# Precursor exposure time for atomic layer coating between sheets

A precursor enters the slit under a suspended sheet from its two long edges and saturates the walls from the edges inward. This guide derives the exposure time that coats the whole slit. At each **Predict** mark, cover the lines below it and commit to an answer before reading on.

## 1. Geometry and premises

The slit has spacing $s$ and width $W$. Its mouths are the planes $x=0$ and $x=W$. The bottom wall is the surface facing the sheet, the top wall is the underside of the sheet, and both take up precursor. Nothing varies along the third direction $y$, so all amounts are counted per unit length in $y$.

The premises are:

1. **Saturating uptake.** Each wall binds $K$ molecules per unit of its own area, irreversibly, and then binds no more.
2. **Sharp front.** Bare wall captures precursor so readily that a boundary at depth $\ell(t)$ separates saturated wall from bare wall. The gas density is zero at the boundary and beyond it.
3. **Fixed mouth density.** The precursor density just inside each mouth is $n_0$ throughout the exposure. The slit is empty and bare at $t=0$.
4. **Diffusion.** Behind the front, the density $n(x,t)$ is uniform across the gap and obeys Fick's law with a constant diffusivity $D$, for every front depth.
5. **Fixed spacing.** The value of $s$ is the free spacing during this one exposure, and the adsorbed layer does not change it.

Section 5 obtains $D$ from molecular flights between the walls.

## 2. Supply to one front

Consider the front that starts at $x=0$. Between the mouth and the front the walls are saturated, so the gas there is neither consumed nor produced:

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2},\qquad 0<x<\ell(t).$$

As a first step, drop the storage term $\partial n/\partial t$. Section 4 restores it and finds the correction.

**Predict:** what shape does the density profile take, and how does the supply change as the front moves inward?

Without storage, $\partial^2 n/\partial x^2=0$, so the profile is a straight line. The conditions $n(0)=n_0$ and $n(\ell)=0$ fix it:

$$n(x)=n_0\left(1-\frac{x}{\ell}\right).$$

Fick's law gives the flux per unit cross-section, $-D\,\partial n/\partial x=Dn_0/\ell$. The cross-section per unit length in $y$ is $s$, so the number of molecules reaching the front per unit time and length is

$$\Phi=\frac{D n_0 s}{\ell}.$$

The supply falls as $1/\ell$, because the same density difference is spread over a longer path.

## 3. Front motion and closure of the slit

**Predict:** how many molecules, per unit length in $y$, does the front need in order to advance by $d\ell$?

The advance exposes a strip of width $d\ell$ on the bottom wall and an equal strip on the top wall. The demand is therefore twice $K\,d\ell$. Equating demand and supply during $dt$ gives

$$K\frac{d\ell}{dt}=\frac{D n_0 s}{2\ell}.$$

Multiply by $2\ell$ and integrate from $\ell(0)=0$:

$$\int_0^{\ell}2\ell' K\,d\ell'=\int_0^t D n_0 s\,dt'
\quad\Longrightarrow\quad
K\ell^2=D n_0 s\,t .$$

The coated depth grows as the square root of time:

$$\ell(t)=\sqrt{\frac{D n_0 s\,t}{K}} .$$

**Predict:** the slit is open at both edges. At what depth does one front finish its work?

The two mouths are equivalent, so the second front mirrors the first. There is no gas ahead of either front, so they do not influence each other until they meet. They meet at the mid-plane, where $\ell=W/2$. Inserting this depth gives the exposure time

$$\boxed{\,t=\frac{K W^2}{4 D n_0 s}\,}$$

Here $K$ counts molecules per area of one wall, and the uptake of both walls is already included.

**Check by counting.** The two mouths together deliver $2Dn_0s/\ell(t')$ molecules per unit time and length. With the square-root law,

$$\int_0^t\frac{2Dn_0 s}{\ell(t')}\,dt'
=2\sqrt{D n_0 s K}\int_0^t\frac{dt'}{\sqrt{t'}}
=4\sqrt{D n_0 s K\,t}.$$

At the boxed time, $\sqrt{D n_0 sK\,t}=KW/2$, so the delivered amount is twice $KW$. This is the capacity of two walls of width $W$.

**Predict:** what changes if one mouth is sealed?

A single front must then travel the full width, so $\ell=W$ replaces $\ell=W/2$. The time becomes four times as long.

## 4. Restoring the gas stored in the slit

The straight-line profile ignored the molecules needed to fill the gas space behind the front. The full diffusion equation can be solved with the same boundary conditions. Try a front that still follows a square-root law, with an unknown number $\lambda$:

$$\ell=2\lambda\sqrt{Dt},\qquad
n(x,t)=n_0\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda}\right].$$

The error function of $x/(2\sqrt{Dt})$ satisfies the diffusion equation, and so does a constant. The density equals $n_0$ at $x=0$ and zero at $x=\ell$. The remaining condition is the balance at the front: twice $K\,d\ell/dt$ equals $-Ds\,\partial n/\partial x$ at $x=\ell$. Its two sides are

$$2\lambda K\sqrt{\frac{D}{t}}
=\frac{n_0 s}{\sqrt{\pi}}\,\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}\sqrt{\frac{D}{t}} .$$

The time cancels, which confirms the trial form. What remains is an equation for $\lambda$:

$$\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon,
\qquad \varepsilon=\frac{n_0}{K}\,\frac{s}{2}.$$

The parameter $\varepsilon$ compares the gas held in the slit at density $n_0$ with the capacity of its two walls.

**Predict:** does storage lengthen or shorten the exposure?

For small $\lambda$, the left side expands as $2\lambda^2+\frac{4}{3}\lambda^4+\dots$. Solving for $\lambda^2$ to second order in $\varepsilon$ gives

$$\lambda^2=\frac{\varepsilon}{2}\left(1-\frac{\varepsilon}{3}+\dots\right).$$

The front reaches $W/2$ at $t_{\rm full}=\big(W/(4\lambda)\big)^2/D$. Since $W^2/(8\varepsilon D)=KW^2/(4Dn_0s)$,

$$t_{\rm full}=\frac{KW^2}{4Dn_0 s}\left(1+\frac{\varepsilon}{3}+\dots\right).$$

Storage lengthens the exposure by the relative amount $\varepsilon/3$ to first order. The boxed formula is the limit $\varepsilon\to0$.

## 5. Diffusivity from flights between the walls

Now add premises about the molecules:

6. **Wall collisions.** Inside the slit, molecules collide with the walls and not with one another.
7. **Diffuse re-emission.** A molecule that meets a saturated wall leaves it with no memory of its arrival, with the cosine law for direction and the Maxwell distribution of the wall temperature $T$ for speed.

Each crossing of the gap is then one step of a random walk along $x$. Successive steps are independent, and by symmetry their mean is zero. The diffusivity is the mean square step divided by twice the mean crossing time.

**Mean crossing time.** Let $v_z$ be the velocity component normal to the wall and $m$ the molecular mass. Emitted molecules have $v_z$ distributed in proportion to $v_z e^{-mv_z^2/(2k_BT)}$, and a crossing takes $s/v_z$. Hence

$$\tau=s\,\frac{\int_0^\infty e^{-mv_z^2/(2k_BT)}dv_z}{\int_0^\infty v_z e^{-mv_z^2/(2k_BT)}dv_z}
=s\sqrt{\frac{\pi m}{2k_BT}}=2\,\frac{s}{\bar v},
\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

where $\bar v$ is the mean thermal speed.

**Distribution of steps.** The cosine law assigns the probability $\cos\theta\,d\Omega/\pi$ to a solid angle $d\Omega$ at angle $\theta$ from the normal. A patch $dx\,dy$ of the opposite wall, displaced by $(x,y)$, lies at distance $r=\sqrt{s^2+x^2+y^2}$. There $\cos\theta=s/r$ and $d\Omega=\cos\theta\,dx\,dy/r^2$. The landing density is therefore $s^2/(\pi r^4)$. Integration over $y$ leaves the density of steps along $x$:

$$P(x)=\int_{-\infty}^{\infty}\frac{s^2\,dy}{\pi(s^2+x^2+y^2)^2}
=\frac{s^2}{2(s^2+x^2)^{3/2}} .$$

**Predict:** is the mean square step finite for plates without end?

It is not. At large $|x|$, the product $x^2P(x)$ falls only as $s^2/(2|x|)$, and its integral grows logarithmically. Rare flights at grazing angles dominate the average. A finite diffusivity needs a longest step, and the slit supplies a length for it:

8. **Longest step.** A flight with $|x|>W/2$, the distance from a mouth to the mid-plane, is counted as a crossing with zero displacement. This cut-off is a model choice and stays fixed during the exposure.

With $u=x/s$ and $\beta=(W/2)/s$, the mean square step is

$$\langle x^2\rangle=\int_{-W/2}^{W/2}x^2P(x)\,dx
=s^2\int_0^\beta\frac{u^2\,du}{(1+u^2)^{3/2}}=h(\beta)\,s^2,$$

$$h(\beta)=\operatorname{arsinh}\beta-\frac{\beta}{\sqrt{1+\beta^2}} .$$

Differentiation verifies the integral: $h'(\beta)=\beta^2/(1+\beta^2)^{3/2}$ and $h(0)=0$. The diffusivity follows:

$$D=\frac{\langle x^2\rangle}{2\tau}=\frac{s\bar v}{4}\,h(\beta).$$

At a fixed aspect ratio $W/s$, $D$ is proportional to $s$. At fixed $W$, the factor $h$ also changes with $s$.

## 6. How the time scales

**Predict:** insert $D$ into the boxed formula. Which lengths survive?

One factor $s$ comes from the cross-section of the slit and a second from the diffusivity:

$$\boxed{\,t=\frac{K}{n_0\bar v\,h(\beta)}\left(\frac{W}{s}\right)^2\,}$$

At fixed $K$, $n_0$ and $\bar v$, the time depends on the two lengths through $W/s$ alone. Enlarging $W$ and $s$ by the same factor leaves it unchanged.

**Predict:** does doubling $W/s$ multiply the time by four?

The square alone would give four. The factor $h$ changes as well, so

$$\frac{t(2\beta)}{t(\beta)}=4\,\frac{h(\beta)}{h(2\beta)}<4,$$

because $h'>0$. For large $\beta$, $h(\beta)$ approaches $\ln(2\beta)-1=\ln(W/s)-1$. The difference $h(2\beta)-h(\beta)$ then tends to $\ln2$ while $h$ itself grows without bound, so the ratio tends to four. The law $t\propto(W/s)^2$ is thus the leading power for a long slit, divided by a slowly growing logarithm.

For an ideal gas, the mouth density corresponds to a partial pressure $p=n_0k_BT$ just inside the mouth. Substituting $n_0$ and $\bar v$ gives a form ready for use:

$$t=\frac{K}{p\,h(\beta)}\sqrt{\frac{\pi m k_BT}{8}}\left(\frac{W}{s}\right)^2 .$$

## 7. Numerical illustration: trimethylaluminium under a sheet

Take a slit of spacing 10 nm under a sheet of width 70 nm, open at both edges. The precursor is treated as a gas of single trimethylaluminium molecules of mass 72.09 amu at 573 K, with a partial pressure of 10 Pa just inside the mouths. The wall capacity is an assumed model parameter, $K$ = 5 molecules per nm² on each wall. The resulting time belongs to this model.

**Predict:** will the exposure be closer to a second or to a millisecond?

Work through the chain in order:

| Quantity | Value |
|---|---|
| Mean speed $\bar v$ | 410 m/s |
| Mouth density $n_0=p/(k_BT)$ | 1.26 × 10²¹ m⁻³ |
| Half aspect ratio $\beta$ | 3.50 |
| Flight factor $h(\beta)$ | 1.00 |
| Diffusivity $D=s\bar v h/4$ | 1.03 × 10⁻⁶ m²/s |
| Storage parameter $\varepsilon$ | 1.26 × 10⁻⁶ |

The exposure time is

$$t=\frac{KW^2}{4Dn_0s},$$

which evaluates to **0.470 ms**. The relative storage correction $\varepsilon/3$ is 4.21 × 10⁻⁷. Doubling $W/s$ at the same $K$, $p$ and $T$ would multiply this time by 2.43, compared with the factor of four from the square alone.

How far does the exposure time of a longer slit fall below a pure square law? The plot shows $t$ against $W/s$ for trimethylaluminium at 573 K and 10 Pa with $K$ = 5 molecules per nm², together with a square law that starts from the present slit at $W/s$ = 7. The two curves separate quickly at first and then ever more slowly on the logarithmic scale, as $h$ keeps growing but only logarithmically.

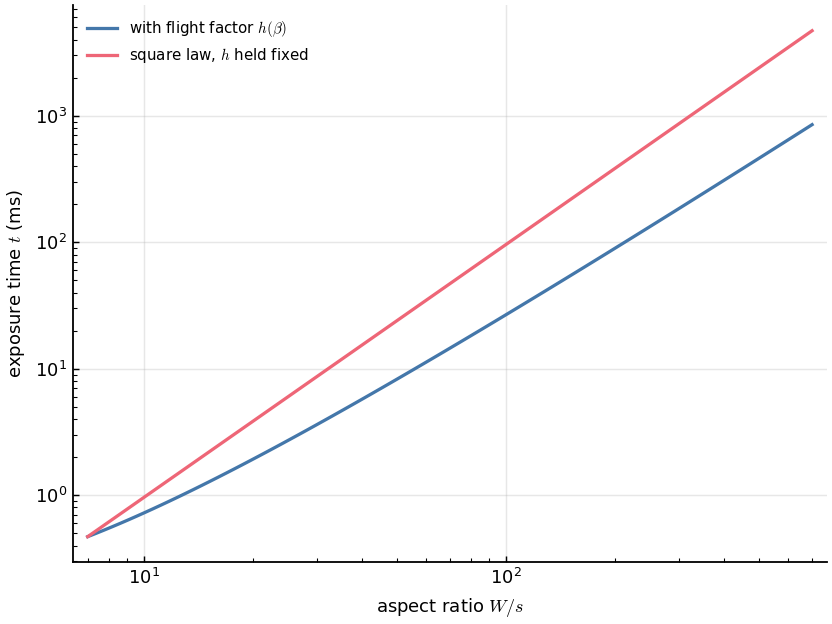

